# Near-cancellation of the image potential in the apparent barrier height

The image force lowers the barrier between an STM tip and a sample and so raises the tunnel current. Yet the barrier height extracted from the slope of $\ln I$ against gap contains no term of first order in this lowering. For a mean barrier $\bar\varphi(s)=\varphi-a/s$ the apparent height is $\varphi+a^2/(4\varphi s^2)$ to leading order.

## Premises and conventions

SI units are used, $e>0$ is the elementary charge and $m$ is the free-electron mass. Barrier heights are energies measured from the Fermi level.

1. Tip and sample are modelled as parallel, perfectly conducting planes separated by a vacuum gap $s$. The barrier has the same width $s$.
2. The bias is small enough to be left out of the barrier, and it is held constant while $s$ changes.
3. Without the image force the barrier runs linearly from the sample work function $W_\mathrm{s}$ to the tip work function $W_\mathrm{t}$. It is replaced by its mean, $\varphi=(W_\mathrm{s}+W_\mathrm{t})/2$.
4. The image force lowers this mean by the image energy at midgap, which is assigned to the whole gap. The barrier is then a rectangle of height $\bar\varphi(s)$.
5. The electron tunnels at the Fermi level with zero wavevector parallel to the planes. A later section removes this restriction.
6. The current is $I=I_0\,e^{-2\kappa s}$, where $I_0$ does not depend on $s$ and is the same with and without the image force.
7. The gap satisfies $s>a/\varphi$, so that $\bar\varphi>0$.

The apparent barrier height is defined by

$$\varphi_\mathrm{app}=\frac{\hbar^2}{8m}\left(\frac{d\ln I}{ds}\right)^2 .$$

For a barrier height independent of $s$, this definition returns that height, because then $d\ln I/ds=-2\sqrt{2m\varphi}/\hbar$.

## Step 1: the image term

Place the electron, of charge $-e$, midway between the planes. Repeated reflection in the two planes produces image charges at distances $ns$ on both sides, with $n=1,2,3,\dots$ and charge $(-1)^n(-e)$. The complete row of charges is antisymmetric about each plane, so both planes are at zero potential, as required.

The images produce at the electron the potential

$$V_\mathrm{im}=2\sum_{n=1}^{\infty}\frac{(-1)^n(-e)}{4\pi\varepsilon_0\,ns}=\frac{2e\ln 2}{4\pi\varepsilon_0 s},$$

where $\sum_{n\ge1}(-1)^n/n=-\ln2$. The induced charge grows in proportion to the charge that induces it, so the interaction energy is half the product of charge and potential:

$$U_\mathrm{im}=\tfrac12(-e)V_\mathrm{im}=-\frac{a}{s},\qquad a=\frac{e^2\ln 2}{4\pi\varepsilon_0}.$$

By premise 4,

$$\bar\varphi(s)=\varphi-\frac{a}{s}.$$

The steps below use this form with any positive constant $a$. The value just found enters in the numerical illustration.

## Step 2: the slope of the current

Inside the rectangular barrier the Schrödinger equation reads $\psi''=\kappa^2\psi$ with

$$\kappa=\frac{\sqrt{2m\bar\varphi(s)}}{\hbar}.$$

Premise 6 then gives

$$\ln\frac{I}{I_0}=-\frac{2\sqrt{2m}}{\hbar}\,s\sqrt{\bar\varphi(s)} .$$

The gap enters twice: as the barrier width and through the barrier height. The product rule keeps both contributions:

$$\frac{d\ln I}{ds}=-\frac{2\sqrt{2m}}{\hbar}\left[\sqrt{\bar\varphi}+\frac{s}{2\sqrt{\bar\varphi}}\frac{d\bar\varphi}{ds}\right].$$

The prefactor squared is $8m/\hbar^2$, which cancels the factor in the definition of $\varphi_\mathrm{app}$. Squaring the bracket gives

$$\varphi_\mathrm{app}=\bar\varphi+s\frac{d\bar\varphi}{ds}+\frac{s^2}{4\bar\varphi}\left(\frac{d\bar\varphi}{ds}\right)^2 .$$

## Step 3: the cancellation

For the image barrier, $d\bar\varphi/ds=a/s^2$, and therefore $s\,d\bar\varphi/ds=a/s$. Insert this:

$$\varphi_\mathrm{app}=\left(\varphi-\frac{a}{s}\right)+\frac{a}{s}+\frac{a^2}{4s^2\bar\varphi}.$$

The two first-order terms cancel, leaving

$$\boxed{\varphi_\mathrm{app}=\varphi+\frac{a^2}{4s^2\left(\varphi-a/s\right)}}$$

No expansion has been made up to this point. In the equation before the boxed one, the bracket $(\varphi-a/s)$ is the lowered barrier. The term $+a/s$ after it arises because the barrier rises as the tip retracts, which makes the current fall more steeply.

For $a/(\varphi s)\ll1$, the denominator can be replaced by its value at lowest order, $4\varphi s^2$:

$$\varphi_\mathrm{app}\simeq\varphi+\frac{a^2}{4\varphi s^2}.$$

The remaining correction is positive. Thus the apparent height lies slightly above $\varphi$ in this limit, while the mean barrier $\bar\varphi$ lies below it.

## Why the current changes but its slope hardly does

Expand the exponent in powers of $a/(\varphi s)$, which is smaller than 1 by premise 7:

$$s\sqrt{\varphi-\frac{a}{s}}=\sqrt{\varphi}\left(s-\frac{a}{2\varphi}-\frac{a^2}{8\varphi^2s}-\dots\right).$$

The first-order term does not depend on $s$. It multiplies the current by the constant

$$\exp\!\left(\frac{\sqrt{2m}\,a}{\hbar\sqrt{\varphi}}\right)>1,$$

and a constant factor drops out of $d\ln I/ds$. The first term that changes the slope is of second order in $a$.

The cancellation depends on the $1/s$ form. For a barrier $\varphi-b/s^q$ with $q>0$, the general formula of step 2 gives, to first order in $b$,

$$\varphi_\mathrm{app}\simeq\varphi-\frac{b}{s^q}+\frac{qb}{s^q}=\varphi+(q-1)\frac{b}{s^q}.$$

The first-order term vanishes for $q=1$. It is negative for $q<1$ and positive for $q>1$.

## Electrons with parallel momentum

Let the electron have a fixed wavevector $k_\parallel$ parallel to the planes. With $\psi=e^{i\mathbf{k}_\parallel\cdot\mathbf{r}}f(z)$, the equation normal to the planes becomes

$$f''=\left(\frac{2m\bar\varphi}{\hbar^2}+k_\parallel^2\right)f .$$

This is the earlier equation with $\varphi$ replaced by

$$\varphi_k=\varphi+\frac{\hbar^2k_\parallel^2}{2m}.$$

The added energy does not depend on $s$, so the same steps give

$$\varphi_\mathrm{app}=\varphi_k+\frac{a^2}{4s^2(\varphi_k-a/s)}.$$

The first-order image term cancels here too, but the slope now yields $\varphi_k$ to first order instead of $\varphi$. To first order in $a$, the slope therefore gives the mean $\varphi$ of the two work functions in this model once $k_\parallel$ is specified. The work function of one electrode follows from this mean if that of the other is also known.

## Numerical illustration: PtIr tip on graphite

Take a gap of 0.8 nm. The compiled work function of graphite (0001) is 4.7 eV (Richard Tran 2019). The PtIr tip is represented by a plane with an assumed work function of 5.5 eV, and $k_\parallel=0$ is assumed. The results therefore belong to this model junction.

The mean barrier without the image force is

$$\varphi=\frac{W_\mathrm{s}+W_\mathrm{t}}{2}=5.10\ \text{eV}.$$

The image constant is $a=0.998$ eV nm. The remaining quantities follow from the formulas above:

| Quantity | Value |
|---|---|
| Image lowering $a/s$ | 1.25 eV |
| Mean barrier $\bar\varphi$ | 3.85 eV |
| Current ratio, with to without image force | 11.3 |
| Slope $d\ln I/ds$ | −23.4 nm$^{-1}$ |
| Apparent height $\varphi_\mathrm{app}$, boxed formula | 5.20 eV |
| Shift $\varphi_\mathrm{app}-\varphi$, boxed formula | 0.101 eV |
| Shift, leading order | 0.0763 eV |

The leading-order shift is smaller than that of the boxed formula by the factor $\bar\varphi/\varphi=0.755$, because it uses $\varphi$ in place of $\bar\varphi$ in the denominator.

The image force lowers the mean barrier by 1.25 eV, but moves the apparent height by 0.101 eV in the opposite direction. The shift is less than a tenth of the lowering. In this model junction the slope thus gives a height close to $\varphi$, even though the electron tunnels through the lower barrier $\bar\varphi$.

As the gap narrows, the mean barrier $\bar\varphi$ falls much further below $\varphi$ than the apparent height $\varphi_\mathrm{app}$ rises above it. Both heights are plotted against $s$, with $\varphi_\mathrm{app}$ from the boxed formula, for fixed work functions of 4.7 eV and 5.5 eV and $k_\parallel=0$.

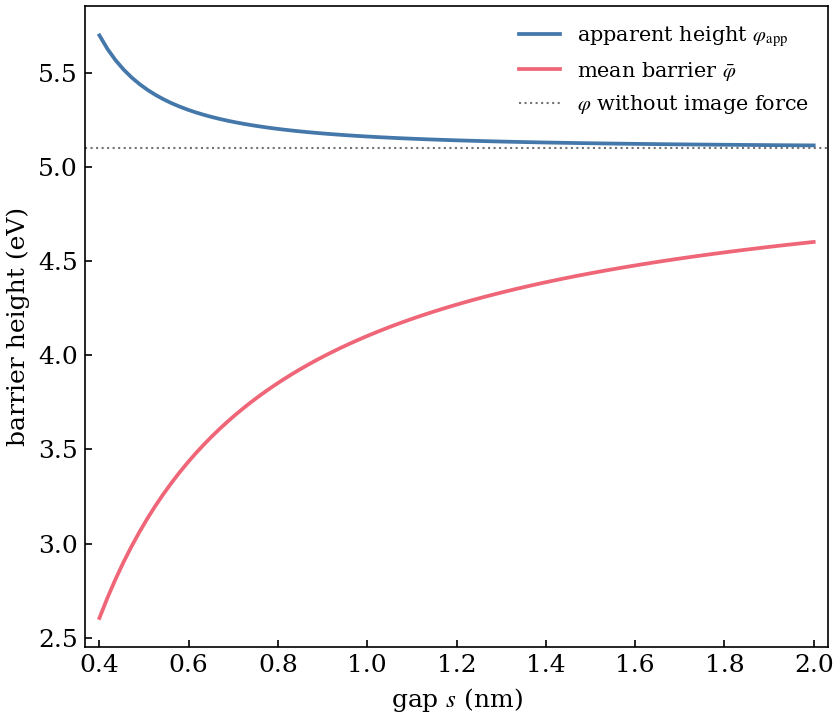

